Dear colleague,

In a polysilicon string with few grain boundaries, the slope of an Arrhenius plot is not the mean barrier, and it depends on whether you average the resistances or the slopes. Here is a worked problem that separates the two cases.

PROBLEM

A vertical memory string has a large-grain polysilicon channel that the current crosses through M = 20 grain boundaries in series. Treat it as a model system with these premises:

• Boundary i has the small-signal resistance r_i = r₀ exp(E_i/kT). The prefactor is an assumed r₀ = 1000 Ω, the same for all boundaries and independent of temperature.
• The barriers E_i are independent draws from one Gaussian distribution with an assumed mean E = 150 meV and an assumed standard deviation s = 30 meV. Each barrier stays fixed when the temperature changes.
• The grain interiors and the contacts add no resistance.
• The exponential law is applied to the whole Gaussian, including its tail below zero energy, which holds a fraction 2.9 × 10⁻⁷ of the boundaries.

Angle brackets ⟨ ⟩ denote the average over a large population of such strings. An activation energy is the derivative of the logarithm of a resistance with respect to β = 1/kT, so it is positive when the resistance falls on heating.

At T = 300 K, find:

(a) the mean string resistance ⟨R⟩;
(b) the activation energy of ⟨R⟩, the prefactor that the tangent of the Arrhenius plot suggests, and the slope obtained from two readings of ⟨R⟩ at 300 K and 360 K;
(c) the relative standard deviation of R from string to string, and the number of strings whose average resistance has a relative standard deviation of at most 0.1;
(d) the mean of the activation energies when each string is given its own Arrhenius slope.

SOLUTION

The thermal energy is kT = 25.85 meV. The disorder enters through the dimensionless ratio

x = s/kT = 30 meV / 25.85 meV = 1.160.

(a) Mean resistance

Series resistances add, so R = Σ r_i and ⟨R⟩ = M r₀ ⟨exp(βE_i)⟩. The average on the right is the integral over a barrier energy e of exp(βe) times the Gaussian density. Completing the square in the exponent gives

βe − (e − E)²/(2s²) = βE + β²s²/2 − (e − E − βs²)²/(2s²).

The last term is the exponent of a Gaussian of the same width, centred at E + βs². With its normalising factor it integrates to 1, which leaves

⟨R⟩ = M r₀ exp(E/kT + s²/(2k²T²)).

With the data,

⟨R⟩ = 20 × 1000 Ω × exp(5.802 + 0.6733) = 13.0 MΩ.

A string with every barrier equal to E would have 6.62 MΩ. The disorder therefore multiplies the mean resistance by exp(x²/2) = 1.96. The exponential gives more weight to a barrier above the mean than it takes from one equally far below.

(b) Activation energy of the mean resistance

The logarithm of the mean resistance is a quadratic in β:

ln(⟨R⟩/1 Ω) = ln(M r₀/1 Ω) + βE + β²s²/2.

Its derivative with respect to β is

E_a = E + βs² = E + s²/kT.

With the data,

E_a = 150 meV + (30 meV)²/(25.85 meV) = 184.8 meV.

The shift above the mean barrier is 34.81 meV. This is the same displacement that appeared in the completed square: E_a is the centre of the barrier distribution after each boundary has been weighted by its resistance. The number M has dropped out, because it multiplies ⟨R⟩ at every temperature by the same factor.

Now extend the tangent at T to β = 0. Its intercept is ln(⟨R⟩/1 Ω) − βE_a = ln(M r₀/1 Ω) − β²s²/2, so the apparent prefactor is

R_app = M r₀ exp(−x²/2) = 10.2 kΩ,

whereas the sum of the true prefactors is M r₀ = 20 kΩ. The tangent overstates the mean barrier and understates the prefactor.

The curve of ⟨R⟩ bends upward away from its tangent at T = 300 K, which reaches β = 0 at R_app, below the value M r₀ where ⟨R⟩ itself starts. The resistances are plotted on a logarithmic scale against β for M = 20, r₀ = 1000 Ω, E = 150 meV and s = 30 meV. The straight line for a string with every barrier equal to E also starts at M r₀, but it rises less steeply than the tangent.

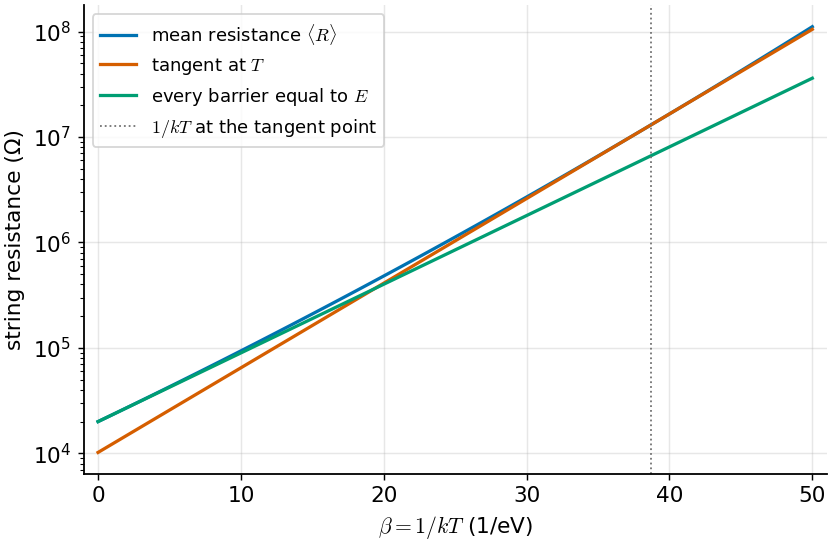

Two readings at finite separation give a chord instead of a tangent. With β₁ = 1/kT₁ and β₂ = 1/kT₂, subtracting the two logarithms and dividing by β₁ − β₂ gives

E_chord = E + s²(β₁ + β₂)/2.

This is the average of the two local activation energies. For 300 K and 360 K it equals 181.9 meV. It is smaller than the tangent value at 300 K because the local slope decreases on heating.

(c) Spread from string to string

The second moment of one boundary resistance follows from the Gaussian average in (a) with β replaced by 2β:

⟨r_i²⟩ = r₀² exp(2βE + 2β²s²).

Subtracting the square of the mean, ⟨r_i⟩² = r₀² exp(2βE + β²s²), gives the variance

var(r_i) = ⟨r_i⟩² [exp(β²s²) − 1].

For independent boundaries the variances add, so var(R) = M var(r_i), while ⟨R⟩ = M⟨r_i⟩. The relative standard deviation of the string resistance is therefore

σ_R/⟨R⟩ = √{[exp(s²/(k²T²)) − 1]/M}.

With the data, it is √[(3.845 − 1)/20] = 0.377. In resistance units,

σ_R = 0.377 × 13.0 MΩ = 4.90 MΩ.

The average resistance of n independent strings has a relative standard deviation smaller by the factor √n. Requiring at most δ = 0.1 gives

n ≥ [exp(x²) − 1]/(M δ²) = 14.2,

so 15 strings are needed.

(d) Slopes taken string by string

For one string with fixed barriers, differentiating ln R gives

E_str = Σ E_i r_i / Σ r_i = Σ p_i E_i, where p_i = r_i/R.

The weight p_i is the share of the string's resistance that sits at boundary i. At fixed current it is also that boundary's share of the voltage drop.

Write E_i = E + s z_i, with z_i a standard normal variable. The common factor r₀ exp(βE) cancels, so p_i = w_i/W with w_i = exp(x z_i) and W = Σ w_i. Then

⟨E_str⟩ = E + s Σ ⟨z_i p_i⟩.

For a standard normal variable z and a function f that is bounded together with its derivative, integration by parts gives ⟨z f(z)⟩ = ⟨f′(z)⟩. The share p_i qualifies, since it lies between 0 and 1 and its derivative with respect to z_i is x p_i(1 − p_i). Summing over the boundaries, with Σ p_i = 1, gives

⟨E_str⟩ = E + (s²/kT)(1 − Q), where Q = ⟨Σ p_i²⟩.

The quantity Q measures how unequally the resistance is shared. If m boundaries carried equal shares and the others none, Σ p_i² would be 1/m. The Cauchy–Schwarz inequality gives Σ p_i² ≥ 1/M, so the mean of the individual slopes lies below E_a for any finite M. With 20 boundaries, at least a fraction 0.0500 of the disorder shift is missing.

To evaluate Q, use 1/W² = ∫ t exp(−tW) dt, with t running from 0 to ∞. Because the boundaries are independent, the average of exp(−tW) factorises, and the M terms of the sum are equal:

Q = M ∫ t A(t) [φ(t)]^(M−1) dt,

φ(t) = ⟨exp(−t w)⟩, A(t) = ⟨w² exp(−t w)⟩, w = exp(x z).

Each average is a one-dimensional integral over the standard normal variable z. Numerical integration gives Q = 0.133. In the sense just defined, the resistance is spread over an equivalent 1/Q = 7.53 equal boundaries out of 20. The mean string slope is

⟨E_str⟩ = 150 meV + 34.81 meV × (1 − 0.133) = 180.2 meV.

It lies 4.63 meV below the activation energy of the mean resistance.

The two results are consistent. Since dR/dβ = R E_str for each string, averaging over the population gives

E_a = ⟨R E_str⟩/⟨R⟩.

Thus E_a is also an average of the string slopes, but one in which each string counts in proportion to its resistance. The plain average ⟨E_str⟩ counts all strings equally.

For your data analysis this fixes the order of operations. To use E_a = E + s²/kT, average the string resistances at each temperature first and take the slope afterwards. If you fit each string first and then average the slopes, use E + (s²/kT)(1 − Q) instead.